# Pulling an electron out of helium

Take one electron of a helium atom, 1 bohr from the nucleus, and draw it slowly outward. The other electron stays behind as a fixed, averaged cloud, computed here from a simple two-exponential orbital. How much work does the first bohr of the journey take, from $r=1$ to $r=2$?

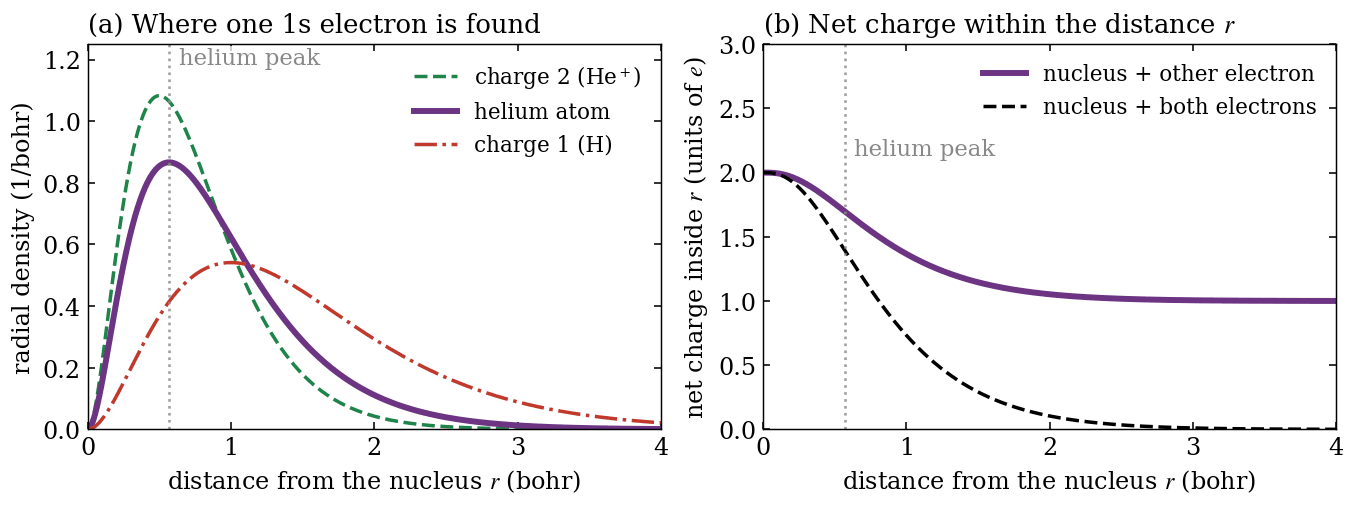

The moving electron doesn't repel itself, so use the solid purple curve in panel (b). Read its height at 1 bohr, $Q_1$, and at 2 bohr, $Q_2$. Only the charge inside $r$ pulls, so with $r$ in bohr

$$W = 27.2\ \text{eV}\int_1^2 \frac{Q(r)}{r^2}\,dr \approx 13.6\ \text{eV}\times\frac{Q_1+Q_2}{2}.$$

The plain average works because $Q$ is nearly a straight line when plotted against $1/r$. My two readings add up to $2.4\pm0.1$, which gives $W = 16.3\pm0.7$ eV.

Now let the electron travel on from 2 bohr to infinity. The integral of $1/r^2$ is again $\tfrac12$, but the curve has almost reached its floor. With $Q$ between 1 and 1.05, this leg costs 13.6 to 14.3 eV.

So that single bohr costs more than all the remaining distance. Around a bare charge of 1 the two legs would cost the same; the excess comes from the nuclear charge that the other electron hasn't yet screened.